# Bosonised particle–hole pairs and the RPA correlation energy

When the particle–hole pairs of a Fermi sea are treated as bosons, the interacting electron gas becomes a set of coupled oscillators. Their zero-point energy gives the correlation energy of the random-phase approximation (RPA).

## Model and conventions

We use Hartree atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$, and energies and frequencies are in hartree. There are $N$ electrons in a periodic box of volume $L^3$ with a uniform neutralising background. The density is $n=N/L^3=3/(4\pi r_s^3)$. The Hamiltonian is

$$H=H_0+\frac{1}{2L^3}\sum_{\mathbf q\neq0}V(q)\left[\rho(\mathbf q)\rho(-\mathbf q)-N\right],\qquad V(q)=\frac{4\pi}{q^2},\tag{1}$$

with

$$H_0=\sum_{\mathbf k\sigma}\epsilon_k\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma},\qquad \epsilon_k=\frac{k^2}{2},\qquad \rho(\mathbf q)=\sum_{\mathbf k\sigma}c^\dagger_{\mathbf k+\mathbf q,\sigma}c_{\mathbf k\sigma}.$$

In this convention $\rho(\mathbf q)$ adds momentum $\mathbf q$, and $\rho(-\mathbf q)=\rho(\mathbf q)^\dagger$. The background cancels the term with $\mathbf q=0$.

The reference state $|F\rangle$ is the unpolarised Fermi sea at zero temperature, with closed shells. Its Fermi wave number and its density of states per volume at the Fermi energy $\epsilon_F$, counting both spins, are

$$k_F=(3\pi^2n)^{1/3}=\frac{(9\pi/4)^{1/3}}{r_s},\qquad D=\frac{k_F}{\pi^2}.$$

The Fermi speed equals $k_F$ in these units. The correlation energy $E_c$ is the ground-state energy minus the Hartree–Fock energy $E_{\rm HF}=\langle F|H|F\rangle$, and $\varepsilon_c=E_c/N$. Sums over wave vectors become integrals in the limit $L\to\infty$ at fixed $n$.

## Problem 1. The algebra of patch densities

Divide the Fermi sphere into patches $S$, each with an opposite partner, and let $S$ also denote the cone of wave vectors through the patch. Define the patch density

$$n_S(\mathbf q)=\sum_{\mathbf k\in S,\,\sigma}c^\dagger_{\mathbf k+\mathbf q/2,\sigma}\,c_{\mathbf k-\mathbf q/2,\sigma},$$

where $\mathbf k\pm\mathbf q/2$ are wave vectors of the box, so that $\rho(\mathbf q)=\sum_Sn_S(\mathbf q)$. Take $q\ll k_F$, and take the patches so narrow that the Fermi velocity on each can be replaced by one vector $\mathbf v_S$. Evaluate $[n_S(-\mathbf q),n_T(\mathbf q)]$ in the Fermi sea and construct oscillator operators from the result.

**Solution.** The fermion anticommutation rules give

$$[c_1^\dagger c_2,\,c_3^\dagger c_4]=\delta_{23}\,c_1^\dagger c_4-\delta_{14}\,c_3^\dagger c_2 .$$

In our commutator both Kronecker symbols require the two midpoints $\mathbf k$ to coincide. The cones do not overlap, so this requires $S=T$. With the occupation operator $\nu_{\mathbf k\sigma}=c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}$,

$$[n_S(-\mathbf q),n_T(\mathbf q)]=\delta_{ST}\sum_{\mathbf k\in S,\,\sigma}\left(\nu_{\mathbf k-\mathbf q/2,\sigma}-\nu_{\mathbf k+\mathbf q/2,\sigma}\right).$$

In the Fermi sea the occupation is the step function $\theta(\epsilon_F-\epsilon_k)$. To first order in $q$ the difference of the two steps is $(\mathbf k\cdot\mathbf q)\,\delta(\epsilon_k-\epsilon_F)$. Summed over the cone, the delta function gives the patch density of states $D_S=L^3D\,\Omega_S/4\pi$, where $\Omega_S$ is the solid angle of the patch. The bosonisation step is to replace the commutator by this expectation value:

$$[n_S(-\mathbf q),n_T(\mathbf q)]=\delta_{ST}\,D_S\,(\mathbf v_S\cdot\mathbf q).\tag{2}$$

For two different wave vectors the expectation value of $[n_S(-\mathbf q),n_T(\mathbf q')]$ vanishes, because $|F\rangle$ has a definite momentum.

On a patch with $\mathbf v_S\cdot\mathbf q>0$, the number $w_S=D_S\,\mathbf v_S\cdot\mathbf q$ counts the electrons that a kick $\mathbf q$ lifts out of the sea. The operator $b^\dagger_{S\mathbf q}=n_S(\mathbf q)/\sqrt{w_S}$ and its adjoint then obey $[b_{S\mathbf q},b^\dagger_{S\mathbf q}]=1$. On the opposite patch the sign in (2) is reversed, and the density at $\mathbf q$ annihilates a boson of momentum $-\mathbf q$.

Each term of $n_S(\mathbf q)$ changes the kinetic energy by $\mathbf k\cdot\mathbf q$, which on a narrow patch is $\Delta_S=\mathbf v_S\cdot\mathbf q$. Hence $[H_0,b^\dagger_{S\mathbf q}]=\Delta_S\,b^\dagger_{S\mathbf q}$: each patch carries one oscillator for each such $\mathbf q$, with a frequency linear in the component of $\mathbf q$ along the patch normal.

## Problem 2. The quadratic boson Hamiltonian

Extend the construction to any $q$ by giving each pair its own operator, $b^\dagger_{\alpha\mathbf q}=c^\dagger_{\mathbf k+\mathbf q,\sigma}c_{\mathbf k\sigma}$. Here $\alpha=(\mathbf k,\sigma)$, with $\mathbf k$ inside the sea and $\mathbf k+\mathbf q$ outside. Rewrite (1) under the following premises, which define the RPA on this page.

- **P1.** Commutators of pair operators are replaced by their values in $|F\rangle$, and $|F\rangle$ becomes the boson vacuum.
- **P2.** In $\rho(\mathbf q)$ the terms that carry an electron across the Fermi surface are kept and the others are dropped.
- **P3.** $H_0$ is replaced by the quadratic boson operator with the same value in $|F\rangle$ and the same commutators with the pair operators.

**Solution.** The states $b^\dagger_{\alpha\mathbf q}|F\rangle$ are orthonormal, and $b_{\alpha\mathbf q}|F\rangle=0$. P1 therefore makes the pairs independent bosons. A pair has the energy $\Delta_\alpha=\epsilon_{|\mathbf k+\mathbf q|}-\epsilon_k>0$, so P3 gives

$$H_0\to\langle F|H_0|F\rangle+\sum_{\mathbf q,\alpha}\Delta_\alpha\,b^\dagger_{\alpha\mathbf q}b_{\alpha\mathbf q}.$$

Inverting all wave vectors turns a pair of momentum $\mathbf q$ into one of momentum $-\mathbf q$ with the same energy, and we give it the same label $\alpha$. By P2 the density adds momentum $\mathbf q$ either by creating a pair of momentum $\mathbf q$ or by destroying one of momentum $-\mathbf q$:

$$\rho(\mathbf q)\to\sum_\alpha\sqrt{w_\alpha}\left(b^\dagger_{\alpha\mathbf q}+b_{\alpha,-\mathbf q}\right).\tag{3}$$

For single pairs $w_\alpha=1$. The patch bosons of Problem 1 fit the same formula with $\alpha=S$ and the weights $w_S$, so the following steps cover both cases.

The vacuum value of $\rho(\mathbf q)\rho(-\mathbf q)$ is $N_q=\sum_\alpha w_\alpha$, the number of pairs of momentum $\mathbf q$. The fermion operator has the same value in $|F\rangle$, since $\rho(-\mathbf q)|F\rangle$ is a sum of $N_q$ orthonormal states. Thus

$$E_{\rm HF}=\langle F|H_0|F\rangle+\frac1{2L^3}\sum_{\mathbf q\ne0}V(q)\,(N_q-N),\tag{4}$$

and the boson Hamiltonian is

$$H_B=E_{\rm HF}+\sum_{\mathbf q\ne0}\left\{\sum_\alpha\Delta_\alpha b^\dagger_{\alpha\mathbf q}b_{\alpha\mathbf q}+\frac{V(q)}{2L^3}\left[\rho(\mathbf q)\rho(-\mathbf q)-N_q\right]\right\}.\tag{5}$$

The sum in (5) has zero vacuum expectation value, and its lowest eigenvalue is the RPA correlation energy.

## Problem 3. Normal modes

Diagonalise (5). Show that the frequencies shifted by the interaction solve $1=V(q)\chi_0(q,\omega)$, and find $\chi_0$.

**Solution.** The Hamiltonian couples $\mathbf q$ to $-\mathbf q$, so we treat one such couple at a time. Introduce the bosons

$$a_{\alpha+}=\frac{b_{\alpha\mathbf q}+b_{\alpha,-\mathbf q}}{\sqrt2},\qquad a_{\alpha-}=\frac{i\,(b_{\alpha\mathbf q}-b_{\alpha,-\mathbf q})}{\sqrt2},$$

with coordinates $X_{\alpha\pm}=(a_{\alpha\pm}+a^\dagger_{\alpha\pm})/\sqrt{2\Delta_\alpha}$ and conjugate momenta $P_{\alpha\pm}$. With $\gamma_\alpha=\sqrt{w_\alpha\Delta_\alpha}$, equation (3) becomes $\rho(\mathbf q)=\sum_\alpha\gamma_\alpha(X_{\alpha+}+iX_{\alpha-})$, and

$$\rho(\mathbf q)\rho(-\mathbf q)=\Big(\sum_\alpha\gamma_\alpha X_{\alpha+}\Big)^2+\Big(\sum_\alpha\gamma_\alpha X_{\alpha-}\Big)^2.$$

This product occurs twice in (5), once for $\mathbf q$ and once for $-\mathbf q$. Each free term is $\Delta a^\dagger a=\tfrac12(P^2+\Delta^2X^2-\Delta)$. The couple therefore splits into two identical oscillator systems, one for each of its two wave vectors:

$$h_{\mathbf q}=\frac12P^{\mathsf T}P+\frac12X^{\mathsf T}MX-\frac12\sum_\alpha\Delta_\alpha-\frac{VN_q}{2L^3},\qquad M_{\alpha\beta}=\Delta_\alpha^2\delta_{\alpha\beta}+\frac{2V}{L^3}\gamma_\alpha\gamma_\beta.\tag{6}$$

Because $V>0$, the matrix $M$ is positive definite. Its eigenvalues $\omega_j^2$ give real normal-mode frequencies $\omega_j>0$.

The interaction part of $M$ has rank one. The matrix determinant lemma, $\det(A+xy^{\mathsf T})=(1+y^{\mathsf T}A^{-1}x)\det A$ for invertible $A$, applied to $M-\omega^2$ gives

$$\prod_j(\omega_j^2-\omega^2)\Big/\prod_\alpha(\Delta_\alpha^2-\omega^2)=1-V(q)\chi_0(q,\omega),\tag{7}$$

where

$$\chi_0(q,\omega)=\frac1{L^3}\sum_\alpha\frac{2w_\alpha\Delta_\alpha}{\omega^2-\Delta_\alpha^2}.\tag{8}$$

Every mode frequency that differs from all the $\Delta_\alpha$ is thus a root of

$$1=V(q)\,\chi_0(q,\omega).\tag{9}$$

Between neighbouring distinct pair energies, $\chi_0$ falls monotonically from $+\infty$ to $-\infty$, so each such interval contains one root. Above the highest pair energy it falls from $+\infty$ to zero, which gives one further root. As $q\to0$ this root is the collective mode, whose frequency is found in Problem 5. If several pairs share an energy, their combinations orthogonal to $\gamma$ keep that frequency and cancel from the ratio in (7).

## Problem 4. The zero-point energy as a frequency integral

Express $E_c$ through $\chi_0$ at imaginary frequency $\omega=i\xi$, without solving (9). Check the result against perturbation theory for a single pair energy.

**Solution.** Each normal mode of (6) contributes $\omega_j/2$ to the ground-state energy, so

$$E_c=\frac12\sum_{\mathbf q\ne0}\left[\sum_j\omega_j-\sum_\alpha\Delta_\alpha-\frac{V(q)N_q}{L^3}\right].\tag{10}$$

For positive $A$ and $B$ we use

$$\int_0^\infty\frac{d\xi}{2\pi}\,\frac{2A}{\xi^2+A^2}=\frac12,\qquad\int_0^\infty\frac{d\xi}{2\pi}\,\ln\frac{\xi^2+A^2}{\xi^2+B^2}=\frac{A-B}{2}.$$

The second formula follows by integrating the first over $A$, starting from $B$. At $\omega=i\xi$, the logarithm of (7) is a sum of logarithms of this form, so

$$\int_0^\infty\frac{d\xi}{2\pi}\ln\left[1-V\chi_0(q,i\xi)\right]=\frac12\Big(\sum_j\omega_j-\sum_\alpha\Delta_\alpha\Big).$$

The first formula, applied to each term of (8), gives

$$\int_0^\infty\frac{d\xi}{2\pi}\,V\chi_0(q,i\xi)=-\frac{VN_q}{2L^3}.$$

These two integrals add up to the summand of (10):

$$\boxed{E_c=\sum_{\mathbf q\ne0}\int_0^\infty\frac{d\xi}{2\pi}\Big\{\ln\left[1-V(q)\chi_0(q,i\xi)\right]+V(q)\chi_0(q,i\xi)\Big\}}\tag{11}$$

In ordinary units the measure is $\hbar\,d\xi/2\pi$. The term linear in $V$ removes the first-order energy, which $E_{\rm HF}$ already contains. By (8), $y=-V\chi_0(q,i\xi)$ is positive. The integrand $g(y)=\ln(1+y)-y$ is negative for $y>0$, so $E_c<0$ at every density.

For a single pair energy $\Delta$, put $W=Vw/L^3$. Then $\omega^2=\Delta^2+2W\Delta$, and the couple $\pm\mathbf q$ contributes

$$\sqrt{\Delta^2+2W\Delta}-\Delta-W=-\frac{W^2}{2\Delta}+O(W^3).$$

In (5), the term $Wb^\dagger_{\mathbf q}b^\dagger_{-\mathbf q}$ connects the vacuum to a state of unperturbed energy $2\Delta$. Second-order perturbation theory therefore gives the same $-W^2/2\Delta$.

## Problem 5. The function $\chi_0$ of the electron gas

Use the variables $z=q/2k_F$ and $u=\xi/qk_F$.

(a) Evaluate (8) for the patch bosons, and find the collective mode as $q\to0$.

(b) Evaluate (8) for single pairs at any $q$, and show that (a) is its limit.

**Solution.** (a) Let $\mu$ be the cosine of the angle between $\mathbf v_S$ and $\mathbf q$. Then $\Delta_S=qk_F\mu$ and $w_S=D_S\Delta_S$. The sum of $D_S$ over patches with $\mu>0$ becomes $L^3D\int_0^1d\mu/2$, so

$$\chi_0(q,\omega)=D\int_0^1\frac{\mu^2\,d\mu}{(\omega/qk_F)^2-\mu^2}.$$

For $\omega\gg qk_F$ this tends to $Dk_F^2q^2/3\omega^2=nq^2/\omega^2$. Equation (9) then gives the plasmon frequency,

$$\omega_p^2=4\pi n=\frac{3}{r_s^3}.$$

On the imaginary axis the same integral gives $\chi_0=-DR(u)$, with

$$R(u)=\int_0^1\frac{\mu^2\,d\mu}{\mu^2+u^2}=1-u\arctan\frac1u.\tag{12}$$

(b) The sum (8) runs over $\mathbf k$ inside the sea with $\mathbf k+\mathbf q$ outside. We may add the terms with both inside, because they cancel among themselves under $\mathbf k\to-\mathbf k-\mathbf q$, which reverses the sign of $\Delta$. The sum then covers the whole Fermi sphere.

Let $tk_F$ be the component of $\mathbf k$ along $\mathbf q$, so that $\Delta=qk_F(t+z)$. A slice $dt$ of the sphere holds $L^3k_F^3(1-t^2)\,dt/4\pi^2$ states, counting both spins. Hence $\chi_0(q,i\xi)=-Df(z,u)$, with

$$f(z,u)=\frac1{4z}\int_{-1}^1\frac{(1-t^2)(t+z)}{(t+z)^2+u^2}\,dt.$$

With $x=t+z$, polynomial division turns the integrand into

$$2z-x+\frac{(1-z^2+u^2)\,x-2zu^2}{x^2+u^2}.$$

Integration from $z-1$ to $z+1$ gives the Lindhard function on the imaginary axis:

$$f=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}-\frac u2\left[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right].\tag{13}$$

Expansion in $z$ gives

$$f(z,u)=R(u)-\frac{z^2}{3(1+u^2)^2}+O(z^4),\tag{14}$$

so the patch result is the limit $q\ll k_F$. For large $z^2+u^2$, the integral over $t$ gives $f\simeq1/[3(z^2+u^2)]$.

## Problem 6. The logarithm at high density

Reduce (11) to a dimensionless double integral for $\varepsilon_c$, and find its leading term as $r_s\to0$.

**Solution.** The coupling enters through $VD=\lambda/z^2$, where

$$\lambda=\frac1{\pi k_F}=\frac{r_s}{\pi}\left(\frac4{9\pi}\right)^{1/3}.$$

The sum over $\mathbf q$ per electron becomes $\int q^2dq/(2\pi^2n)=12\int z^2dz$, and $d\xi=2k_F^2z\,du$. With $k_F=1/\pi\lambda$,

$$\varepsilon_c=\frac{12}{\pi^3\lambda^2}\int_0^\infty z^3\,dz\int_0^\infty du\;g\!\left(\frac{\lambda f(z,u)}{z^2}\right).\tag{15}$$

We first isolate the parts that stay bounded as $\lambda\to0$. For $y\ge0$ we have $|g'(y)|=y/(1+y)\le y$, and therefore

$$|g(y_1)-g(y_2)|\le\tfrac12\,|y_1^2-y_2^2|.$$

Since $g(0)=0$, the region $z>1$ contributes at most $(6/\pi^3)\int_1^\infty(dz/z)\int_0^\infty f^2\,du$ in magnitude. This bound is independent of $\lambda$, and it is finite because of the decay of $f$ found in Problem 5.

In the region $z<1$, replacing $f$ by $R$ changes $\varepsilon_c$ by at most $(6/\pi^3)\int_0^1(dz/z)\int_0^\infty|f^2-R^2|\,du$. This bound is also independent of $\lambda$, and (14) makes it converge at $z=0$. Any divergence as $\lambda\to0$ is therefore contained in the patch bosons.

With $f$ replaced by $R$, put $a=\lambda R(u)$. Integration by parts in $z^2$ gives

$$\int_0^1z^3\,g\!\left(\frac a{z^2}\right)dz=\frac14\left[\ln(1+a)-a-a^2\ln\left(1+\frac1a\right)\right]=\frac{a^2}4\ln a+O(a^2).$$

Here $\ln a=\ln\lambda+\ln R$. The integrals of $R^2$ and $R^2\ln R$ over $u$ converge, because $R(0)=1$ and $R\simeq1/3u^2$ at large $u$. Thus

$$\varepsilon_c=\frac3{\pi^3}\,\ln\lambda\int_0^\infty R^2\,du+O(1).$$

To find the remaining integral, insert the integral form (12) for each factor $R$ and integrate over $u$ first:

$$\int_0^\infty R^2\,du=\frac\pi2\int_0^1\!\!\int_0^1\frac{\mu\mu'}{\mu+\mu'}\,d\mu\,d\mu'=\pi\int_0^1\mu^2\,d\mu\int_0^1\frac{s\,ds}{1+s}=\frac\pi3\,(1-\ln2).$$

The middle step takes twice the region $\mu'<\mu$ and sets $\mu'=s\mu$. Since $\lambda$ is proportional to $r_s$,

$$\boxed{\varepsilon_c=\frac{1-\ln2}{\pi^2}\,\ln r_s+O(1)\qquad(r_s\to0)}\tag{16}$$

in hartree per electron. The coefficient is 0.0311 hartree.

The logarithm comes from the window $\sqrt\lambda\ll z\ll1$. There $g\simeq-y^2/2$, so the integrand of (15) varies as $1/z$. The lower end of the window is the screening wave number $q_s=2k_F\sqrt\lambda$, at which $VD=1$.

## Problem 7. Sodium

Model sodium as this uniform gas, with the free-electron mass and the given density parameter $r_s$ = 3.93.

(a) Find $k_F$, $\epsilon_F$, the plasmon energy and $\lambda$.

(b) Decide whether the logarithm in (16) can stand for $\varepsilon_c$ at this density.

(c) Compute $\varepsilon_c$ from (15), and resolve it by momentum transfer.

(d) Find the total energy per electron.

**Solution.** (a) The definitions give $k_F$ = 9.23 nm⁻¹ and $\epsilon_F=k_F^2/2$ = 3.24 eV. The collective boson at $q\to0$ has the energy $\omega_p=\sqrt{3/r_s^3}$ = 6.05 eV. The coupling is $\lambda$ = 0.652.

(b) The screening wave number is $q_s$ = 1.61 $k_F$. It exceeds $k_F$, so the window $q_s\ll q\ll k_F$ that produces the logarithm is absent. The logarithmic term taken alone equals 0.0426 hartree. This is positive, whereas Problem 4 proved $\varepsilon_c<0$. At this density we therefore need the full integral (15), with $f$ from (13).

(c) Numerical integration of (15) over four ranges of $z=q/2k_F$ gives the following contributions.

| Momentum transfer | Contribution to $\varepsilon_c$ (eV) | Share (%) |
|---|---|---|
| $0<q<k_F/2$ | -0.249 | 19.4 |
| $k_F/2<q<k_F$ | -0.392 | 30.6 |
| $k_F<q<2k_F$ | -0.485 | 37.8 |
| $q>2k_F$ | -0.157 | 12.2 |

The sum is $\varepsilon_c$ = −0.0472 hartree, or -1.283 eV per electron. About half of it comes from $q>k_F$, outside the premise $q\ll k_F$ of the patch bosons, and is carried by the single-pair bosons of Problem 2.

The momentum transfer $q$ is varied continuously in the figure, which shows $-d\varepsilon_c/d\ln q$ from (15) for sodium and for the denser gases with $r_s$ = 0.1 and 0.001; the area under each curve, taken over $\ln q$, is $|\varepsilon_c|$. At the highest density a plateau forms in the window $q_s\ll q\ll k_F$, close to the height $2(1-\ln2)/\pi^2$ = 0.0622 hartree, and its widening as $r_s\to0$ produces the logarithm in (16). For sodium only a single peak near $k_F$ remains, well below that height.

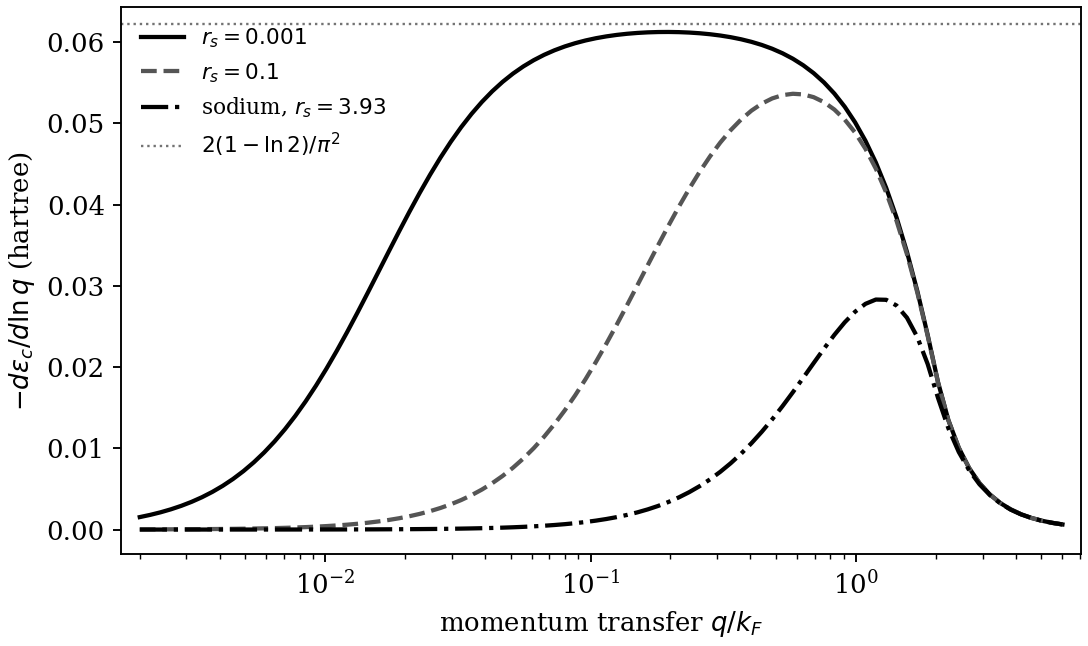

(d) We evaluate the Hartree–Fock energy from (4). The mean of $k^2/2$ over the Fermi sphere is $3k_F^2/10$, or 1.947 eV.

The pair number $N_q$ is $N$ minus the number of states in the overlap of two Fermi spheres displaced by $\mathbf q$. For $z\le1$ the overlap is the fraction $\tfrac32\int_z^1(1-t^2)\,dt$ of one sphere, so

$$\frac{N_q}{N}=\frac32z-\frac12z^3.$$

For $z>1$ the spheres do not overlap and $N_q=N$. The second term of (4), divided by $N$, is then the exchange energy per electron,

$$\varepsilon_x=\frac{2k_F}{\pi}\int_0^1\left(\frac32z-\frac12z^3-1\right)dz=-\frac{3k_F}{4\pi},$$

which equals -3.172 eV. Kinetic and exchange energy together give $E_{\rm HF}/N$ = -1.226 eV.

For the uniform-gas model of sodium under premises P1–P3, the correlation energy of the pair bosons is 40.5 % of the exchange energy, and it lowers the energy per electron from -1.226 eV to **-2.509 eV**.